Stoner criterion and exchange-enhanced susceptibility

A metal with equal numbers of up and down electrons can lower its exchange energy by becoming spin-polarised, but pays for this in band energy. The balance of the two energies, both quadratic in a small polarisation, decides whether the paramagnet is stable. The same balance fixes how strongly a stable paramagnet responds to a magnetic field.

1. Premises and conventions

All energies and electron numbers are counted per atom. The premises are as follows.

(a) The system is in its ground state at zero temperature. Every atom carries the same polarisation, and all spins are quantised along the applied field.

(b) "Up" denotes an electron whose magnetic moment points along the field, and "down" one whose moment points against it. Their numbers are n↑ and n↓. The total n = n↑ + n↓ is fixed, and the polarisation is m = n↑ − n↓. Hence

n↑ = (n + m)/2,  n↓ = (n − m)/2.  (1)

(c) Without exchange and field, both spin species have the same density of states N(ε), and its shape does not depend on m. N(ε) is counted per atom and for one spin direction. The density of states for both spins together is D(ε) = 2N(ε). The Fermi energy of the unpolarised metal is E_F. Near E_F the function N(ε) is positive and twice continuously differentiable. Where no argument is written, N means N(E_F).

(d) The interaction enters through the mean-field energy I n↑n↓, with a constant I > 0, the Stoner parameter. For one orbital per atom with the local repulsion I n̂↑n̂↓, this form results from replacing the average of the product by the product of the averages. For a metal with several orbitals per atom it is taken as the definition of the model.

(e) The field acts on the spins alone. Each electron has a moment of magnitude μB, corresponding to g = 2. The field at each atom is B = μ0H, where H is the applied field, so dipolar fields of the other atoms are left out.

2. The band energy of a polarised metal

Consider one spin species holding ν electrons per atom. At zero temperature it fills its band up to a level μ(ν), which is determined by

ν = ∫ N(ε) dε,

with the integral running from the band bottom to μ. Its band energy is

e(ν) = ∫ ε N(ε) dε

over the same range. A small rise dμ of the filling level adds dν = N(μ) dμ electrons and the energy de = μ N(μ) dμ. Division gives

de/dν = μ,  dμ/dν = 1/N(μ).  (2)

The first relation says that an added electron enters at the filling level. The second says that this level rises slowly where states are dense.

The band energy of both species together is

K(m) = e((n + m)/2) + e((n − m)/2).  (3)

Differentiating with respect to m at fixed n brings a factor 1/2 from each argument, with a minus sign for the down species. With equation (2),

K′(m) = (μ↑ − μ↓)/2,  (4)

where μ↑ and μ↓ are the filling levels of the two species measured in the common, unshifted band. A second differentiation gives

K″(m) = (1/4)[1/N(μ↑) + 1/N(μ↓)].  (5)

At m = 0 both levels equal E_F. Therefore K′(0) = 0 and K″(0) = 1/(2N). Taylor's theorem then yields

K(m) = K(0) + m²/(4N) + …  (6)

The omitted terms start at order m⁴, because K is an even function of m.

The coefficient can be read from a direct count when N(ε) is constant around E_F. Polarising the metal by m moves m/2 electrons from the down band to the up band. The up level rises by δ = m/(2N) and the down level falls by the same δ. Each transferred electron is raised by δ on average, since it leaves a state between E_F − δ and E_F and enters one between E_F and E_F + δ. The cost is (m/2)δ = m²/(4N), in agreement with equation (6).

3. The exchange energy and the exchange splitting

Inserting equation (1) in the interaction energy gives

I n↑n↓ = I(n + m)(n − m)/4 = I n²/4 − I m²/4.  (7)

The first term is constant because n is fixed. The second is the exchange energy, −I m²/4.

The potential felt by an electron of a given spin is the derivative of the interaction energy with respect to the number of such electrons:

V↑ = I n↓ = I n/2 − I m/2,
V↓ = I n↑ = I n/2 + I m/2.  (8)

The down band therefore lies above the up band by the exchange splitting

Δ = V↓ − V↑ = I m.  (9)

The energy −I m²/4 and the splitting I m thus belong to the same constant I. Summing the potentials over all occupied states would give V↑n↑ + V↓n↓ = 2I n↑n↓, which is twice the interaction energy. Working with the total energy, as in the next section, avoids this double counting.

4. The total energy and the Stoner criterion

In the field B, the up electrons contribute −μB B n↑ and the down electrons +μB B n↓. Their sum is −μB B m. The total energy, without terms independent of m, is

E(m) = K(m) − K(0) − I m²/4 − μB B m.  (10)

With equation (6) this becomes, for small m,

E(m) = m²(1 − I N)/(4N) − μB B m + …  (11)

Set B = 0. The state m = 0 is stationary, and its curvature is

E″(0) = (1 − I N)/(2N).  (12)

Since N is positive, the sign of the curvature is the sign of 1 − I N.

If I N < 1, the unpolarised state is a local minimum of the energy. If I N > 1, it is a local maximum: any sufficiently small uniform polarisation, of either sign, lowers the energy. The paramagnet is then unstable. This is the Stoner criterion,

I N(E_F) > 1.  (13)

Expressed through the density of states of both spins together, the same condition reads I D(E_F)/2 > 1. At I N = 1 the quadratic term vanishes, and higher terms decide.

5. The susceptibility of the stable paramagnet

Now let I N < 1 and apply a small field. The energy is stationary when the derivative of equation (10) vanishes:

K′(m) − I m/2 − μB B = 0.  (14)

At B = 0 this has the solution m = 0. The derivative of the left side with respect to m is (1 − I N)/(2N) there, which is not zero. By the implicit function theorem a unique solution continues from m = 0 to small fields, with the slope

dm/dB = μB/[K″(0) − I/2] = 2N μB/(1 − I N).

To first order in the field,

m = 2N μB B/(1 − I N).  (15)

The magnetisation is M = μB m/Ω, where Ω is the volume per atom. With B = μ0H, the dimensionless SI susceptibility χ = dM/dH at zero field is

χ = χ_P/(1 − I N),  χ_P = 2μ0 μB² N/Ω.  (16)

Here χ_P is the Pauli susceptibility, obtained for I = 0. The factor

S = χ/χ_P = 1/(1 − I N)  (17)

is the Stoner enhancement. It exceeds 1 for 0 < I N < 1 and diverges as I N approaches 1 from below. The divergence of the response and the loss of stability have the same origin: the curvature (12) goes to zero.

For one mole of atoms the susceptibility is multiplied by the molar volume N_A Ω. The atomic volume then cancels:

χ_mol = S χ_P,mol,  χ_P,mol = 2μ0 N_A μB² N = μ0 N_A μB² D.  (18)

6. The same result from the split bands

Equation (14) can also be read as a self-consistency condition. Multiplying it by 2 and using equation (4) gives

μ↑ − μ↓ = I m + 2μB B.  (19)

The right side is the total splitting of the two bands: the exchange part Δ plus the Zeeman part 2μB B. The condition states that both species, in their shifted bands, are filled to one common Fermi level.

For a small splitting, each filling level moves by half of it, in opposite directions. The up species gains N(I m + 2μB B)/2 electrons, and the down species loses as many. The difference of the populations is therefore

m = N(I m + 2μB B).  (20)

Solving for m returns equation (15).

The enhancement can be resolved into successive steps. Without exchange the field produces m₀ = 2N μB B. This polarisation causes the exchange splitting I m₀, which adds the polarisation I N m₀. That addition splits the bands further and adds (I N)² m₀, and so on. The sum is

m = m₀[1 + I N + (I N)² + …] = m₀/(1 − I N)  (21)

for 0 < I N < 1. For I N ≥ 1 the series has no finite sum.

Equation (19) also shows how the total splitting compares with the bare Zeeman splitting. Inserting equation (15) gives

I m + 2μB B = 2μB B[I N/(1 − I N) + 1] = 2μB B S.  (22)

The bands respond as if each bare spin moment experienced the field S B.

7. The moment just beyond the threshold

The quadratic energy (11) has no minimum when I N > 1, so the size of the moment depends on the next term of K(m). Differentiating the second relation of equation (2) twice more gives

d²μ/dν² = −N′/N³,
d³μ/dν³ = (3N′² − N N″)/N⁵,  (23)

where primes on N denote derivatives with respect to energy, taken at E_F. In equation (3) the fourth-order terms of the two species are equal. Each is (m/2)⁴/24 times the third derivative of μ. Hence

K(m) − K(0) = m²/(4N) + b m⁴ + …,
b = (3N′² − N N″)/(192 N⁵).  (24)

Let b > 0 and B = 0. Just above the threshold, stationarity at m ≠ 0 requires

−(I N − 1)/(2N) + 4b m² = 0

to leading order in I N − 1. The solution is

m² = (I N − 1)/(8N b) = 24N⁴(I N − 1)/(3N′² − N N″).  (25)

The curvature at this point is

−(I N − 1)/(2N) + 12b m² = (I N − 1)/N > 0,

so the two values ±m are minima. The moment grows from zero as the square root of I N − 1.

As an example, take N(ε) proportional to √ε, with ε measured from the band bottom. Then N′ = N/(2E_F) and N″ = −N/(4E_F²), so 3N′² − N N″ = N²/E_F². The electron number is n = 4N E_F/3. Equation (25) becomes

(m/n)² = (27/2)(I N − 1)  (26)

to leading order.

If b < 0, the energy at B = 0 can become negative at a small finite m while I N is still slightly below 1. The positive quadratic term is then overcome by b m⁴. The condition I N < 1 thus guarantees a local minimum at m = 0, and not by itself the lowest energy among all values of m.

8. Obtaining the Stoner parameter from χ and D

When the spin susceptibility and the band density of states are both known, equations (17) and (18) can be inverted:

I N = 1 − χ_P,mol/χ_mol,  I = (2/D)(1 − χ_P,mol/χ_mol).  (27)

The factor 2/D appears because N = D/2.

The susceptibility reacts more strongly to the density of states than the Pauli value does. At fixed I, χ_mol is proportional to N/(1 − I N). Logarithmic differentiation gives

d ln χ_mol/d ln N = 1 + I N/(1 − I N) = S.  (28)

A small relative change of N is therefore multiplied by S in the susceptibility, whereas in χ_P,mol it appears with the factor 1.

9. Numerical illustration: a model paramagnetic metal line

Consider a model paramagnetic transition-metal line in a spintronic device. Its density of states at the Fermi energy is assumed to be D = 1.8 states per eV and atom for both spins together. Its molar spin susceptibility, in SI units, is assumed to be χ_mol = 2.4 × 10⁻⁹ m³/mol. The results below describe this model under premises (a) to (e).

Step 1. The density of states for one spin direction is N = D/2 = 0.900 states per eV and atom.

Step 2. Equation (18) gives the Pauli susceptibility χ_P,mol = μ0 N_A μB² D = 7.31 × 10⁻¹⁰ m³/mol.

Step 3. The enhancement is S = χ_mol/χ_P,mol = 3.28. The susceptibility is thus more than three times the Pauli value.

Step 4. Equation (27) gives I N = 1 − 1/S = 0.695. This is below 1, so the unpolarised state is locally stable. The Stoner parameter is I = 0.773 eV.

Step 5. In a field of B = 10 T, equation (15) gives the polarisation m = 0.00342 per atom, which corresponds to a moment of the same number of Bohr magnetons per atom. Without exchange it would be 0.00104.

Step 6. The Zeeman splitting is 2μB B = 1.16 meV, and the exchange splitting is Δ = I m = 2.64 meV. The exchange part is more than twice the Zeeman part. Their sum, 3.80 meV, equals S times the Zeeman splitting, as equation (22) requires.

Step 7. At the same I, the threshold I N = 1 lies at N = 1/I = 1.29 states per eV and atom for one spin direction. The density of states would have to grow by a factor of 1.44 to reach it. Near the assumed value, equation (28) says that an increase of N by 1 percent raises the susceptibility by 3.28 percent to first order.

The density of states N for one spin direction is varied in the plot, which shows χ_mol at the fixed Stoner parameter I = 0.773 eV together with the Pauli value χ_P,mol. The Pauli value grows in proportion to N, while χ_mol bends upwards ever more steeply as N approaches the threshold 1/I, which lies just beyond the plotted range. The vertical line marks the assumed N = 0.900 states per eV and atom.

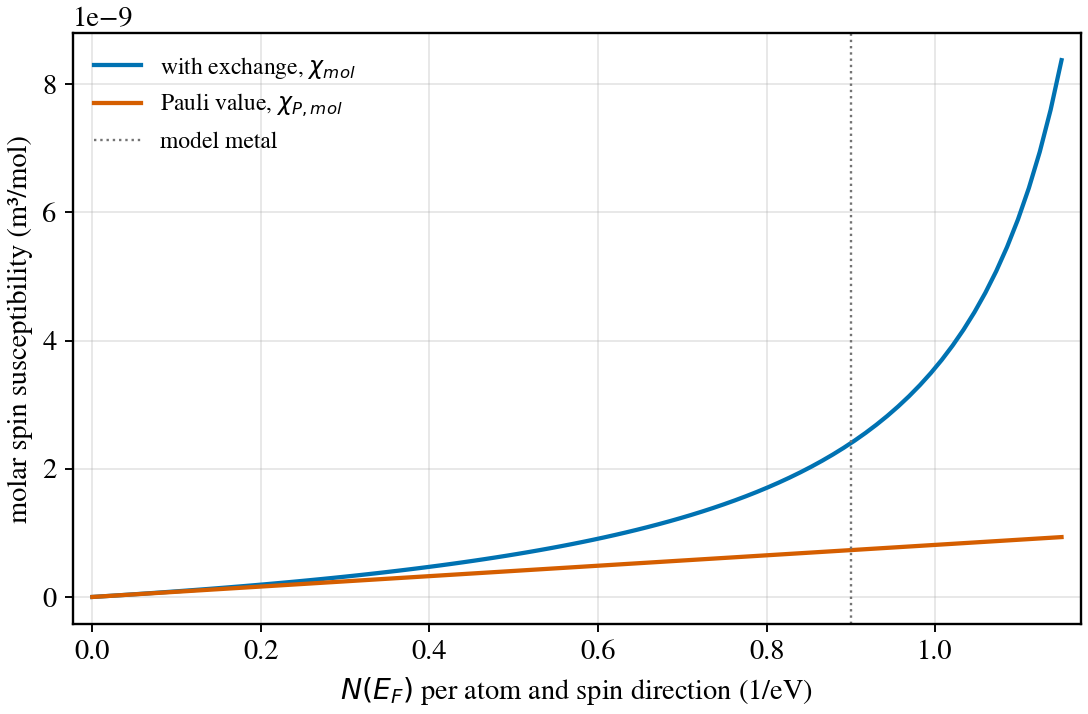

The model metal is therefore a stable, exchange-enhanced paramagnet: χ_mol = 3.28 χ_P,mol with I N(E_F) = 0.695.